QUESTION

A slab waveguide of width w and core index n₁ lies in a medium of index n₂ < n₁. It is bent into a circular arc whose outer wall has radius R. The electric field is parallel to the slab walls (TE).

(a) Derive the power attenuation coefficient α of a gently bent slab for arbitrary index contrast.
(b) Find its weak-contrast form and the condition for it.
(c) Evaluate α for a model of a shallow silicon rib with R = 100 µm.

SOLUTION

1. Premises and conventions

The cylinder axis is z, and nothing depends on z. The indices are real, and the medium outside the outer wall has index n₂ at every r > R. Fields vary as exp(−iωt), and k₀ = ω/c. The field is

E_z = ψ(r) exp(iνθ), with ν = ν_r + iν_i.

Propagation is towards increasing θ. Define

β = ν_r/R, k₂ = n₂k₀, γ = √(β² − k₂²) > 0.

Thus β is the propagation constant at the outer wall. Power falls as exp(−αs), where s = Rθ is arc length at that wall. Since |E_z|² falls as exp(−2ν_iθ),

αR = 2ν_i. (1)

"Gently bent" means the leading order as R → ∞ at fixed w, n₁, n₂ and k₀. In this limit ν_i is exponentially small, as the result confirms.

2. Wave equation in a logarithmic coordinate

Maxwell's equations for E_z give

ψ'' + ψ'/r + (n²k₀² − ν²/r²)ψ = 0.

Put u = ln(r/R), so that r d/dr = d/du. Multiplying by r² gives

d²ψ/du² = (ν² − n²k₀²R²e^{2u})ψ. (2)

The outer wall is at u = 0. Both ψ and dψ/du are continuous at the walls, because E_z and the tangential magnetic field are continuous there.

3. Loss from a flux balance

Let F(u) = Im(ψ* dψ/du). Differentiation and equation (2) give

dF/du = Im(ψ* d²ψ/du²) = Im(ν²)|ψ|² = 2ν_rν_i|ψ|².

The term |dψ/du|² and the index term are real and drop out. The field is regular at the axis, so F → 0 as u → −∞. Integrate up to a fixed point u_c and use (1) with ν_r = βR:

F(u_c) = αβR² ∫|ψ|² du, integrated from −∞ to u_c. (3)

Choose u_c beyond the point u_t = ln(β/k₂), where the outer field changes from evanescent to oscillating. Since du = dr/r,

∫|ψ|² du = N/R, with N = ∫(R/r)|ψ|² dr.

The angular power flow is proportional to ν_r|ψ|²/r, so N measures the guided power. The power-normalised field is φ = ψ/√N, which satisfies ∫(R/r)φ² dr = 1. Over the width of the mode R/r → 1 as R → ∞, and the condition becomes ∫φ² dr = 1. The part of N from the radiating region is exponentially small. Equation (3) becomes

α = F(u_c)/(βRN). (4)

4. The field outside the wall

For u > 0 the exponentially small ν_i changes the amplitude by a relative amount that vanishes as R → ∞. With ν = βR, equation (2) reads

d²ψ/du² = κ²ψ, κ(u) = R√(β² − k₂²e^{2u}).

R is a large parameter, so the WKB form holds away from u_t. For u > u_t write κ² = −q².

Near u_t, κ² ≈ b(u_t − u) with b = 2β²R². Setting ζ = b^{1/3}(u_t − u) turns the equation into Airy's equation, d²ψ/dζ² = ζψ. The outgoing combination is Bi(ζ) + i Ai(ζ). Its asymptotic forms are

ζ < 0: π^{−1/2}|ζ|^{−1/4} exp[i(⅔|ζ|^{3/2} + π/4)],
ζ > 0: π^{−1/2}ζ^{−1/4} exp(⅔ζ^{3/2}),

where the second line keeps the dominant term. The two amplitudes agree, so with one constant C

u < u_t: ψ = Cκ^{−1/2} exp(∫κ du), integrated from u to u_t,
u > u_t: ψ = Cq^{−1/2} exp(i∫q du + iπ/4), integrated from u_t to u.

The second line gives F(u_c) = |C|². At the wall κ(0) = γR, so the first line gives

|ψ_wall|² = |C|² e^{2S}/(γR), with S = ∫κ du from 0 to u_t.

Eliminating |C|² gives

F(u_c) = γR|ψ_wall|² e^{−2S}. (5)

5. The barrier integral

Substitute k₂e^u = β/cosh t. Then du = −tanh t dt and κ = βR tanh t. The point u_t corresponds to t = 0. The wall corresponds to t = T with cosh T = β/k₂, hence tanh T = γ/β. Therefore

S = βR ∫₀ᵀ tanh²t dt = βR(T − tanh T) = R[β artanh(γ/β) − γ]. (6)

6. Result of part (a)

Insert (5) and (6) in (4):

α = (γ/β) φ_wall² exp{−2R[β artanh(γ/β) − γ]}. (7)

No step assumed that γ/β is small. Since φ² has the dimension of inverse length, so does α.

7. Part (b): weak contrast

For x = γ/β < 1, artanh x = x + x³/3 + x⁵/5 + …, so

2S = 2γ³R/(3β²) + 2γ⁵R/(5β⁴) + …

If γ/β → 0 and Rγ⁵/β⁴ → 0, the terms after the first vanish and the exponential becomes

exp[−2γ³R/(3β²)]. (8)

Small γ/β by itself does not suffice, because R multiplies the dropped terms. Those terms are all positive, so (8) used in place of the full exponential overestimates α.

8. Inputs from the straight slab

Let a = w/2, and let β₀ and γ₀ = √(β₀² − k₂²) belong to the straight slab. With U² = a²(n₁²k₀² − β₀²), W = γ₀a and V = k₀a√(n₁² − n₂²), the fundamental mode obeys

U tan U = W, U² + W² = V².

For 0 < U < π/2 this is equivalent to U = V cos U. The field is cos(Ux/a) in the core and decays as exp[−γ₀(|x| − a)] outside. Integrating its square gives a + 1/γ₀, hence

φ_wall² = cos²U/(a + 1/γ₀). (9)

The bend changes this value by a relative amount of order 1/R.

To find β, let R_c = R − a be the centre-line radius and x = R_c ln(r/R_c). Equation (2) becomes

d²ψ/dx² + [n²k₀²e^{2x/R_c} − ν²/R_c²]ψ = 0.

To first order in 1/R_c the bend does two things. It shifts both walls by the same distance, −a²/(2R_c), which leaves the eigenvalue unchanged. It also adds the term 2xn²k₀²/R_c, which is odd about the slab centre. Its mean over the even φ² vanishes. Hence ν = β₀R_c + O(1/R), and

β = β₀(1 − a/R) + O(1/R²). (10)

From (6), written as a function of ν at fixed k₂R, dS/dν = artanh(γ/β). The O(1/R) remainder in ν therefore changes 2S by an amount that vanishes as R → ∞. The term −β₀a in ν must be kept: omitting it would multiply α by exp[−2β₀a artanh(γ₀/β₀)] in this limit.

9. Part (c): shallow silicon rib

The rib is modelled as a two-dimensional slab with the electric field normal to the wafer and no coupling to the other polarisation. The effective indices are assumed: n₁ = 3.00 under the rib and n₂ = 2.85 in the etched film. The rib width is also assumed, w = 0.8 µm. The given data are the vacuum wavelength, 1550 nm, and the outer-wall radius, R = 100 µm.

Straight slab:
V = 1.519, U = 0.9201
β₀ = 11.941 µm⁻¹, γ₀ = 3.021 µm⁻¹
φ_wall² = 0.502 µm⁻¹, from (9)

Bent slab, from (10):
β = 11.894 µm⁻¹, γ = 2.827 µm⁻¹
γ/β = 0.238

Exponent and loss, from (6) and (7):
2S = 11.02
α = 0.0195 cm⁻¹

Multiplication by 10 log₁₀e converts this to 0.0849 dB/cm. A quarter turn has the arc length πR/2 and loses 0.00133 dB.

The weak-contrast exponent (8) is 10.64 in magnitude. With the same prefactor it gives α = 0.0285 cm⁻¹, which is 1.46 times the value from (7).

The loss falls steeply as the bend is made gentler, while the weak-contrast result rises further and further above the full one. The curves show α against the outer-wall radius R from (7) and from (8) with the same prefactor, for w = 0.8 µm, n₁ = 3.00, n₂ = 2.85 and a vacuum wavelength of 1550 nm. The widening gap reflects the factor R in the dropped terms of the exponent.

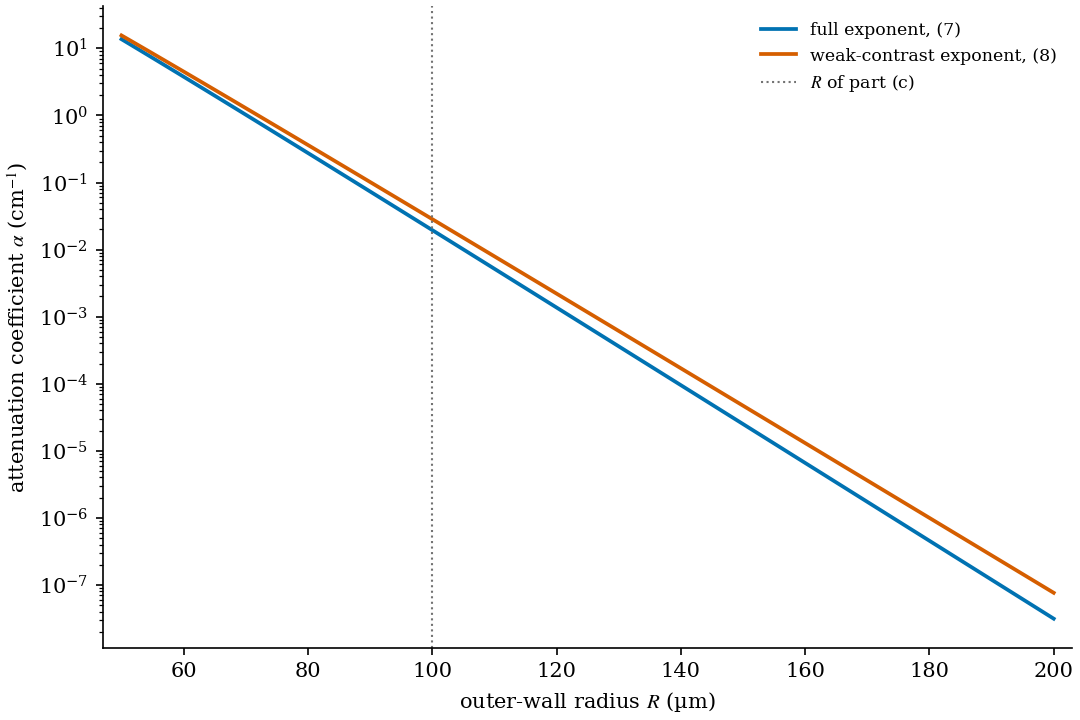

These losses belong to the assumed slab model, evaluated with the leading-order inputs (9) and (10).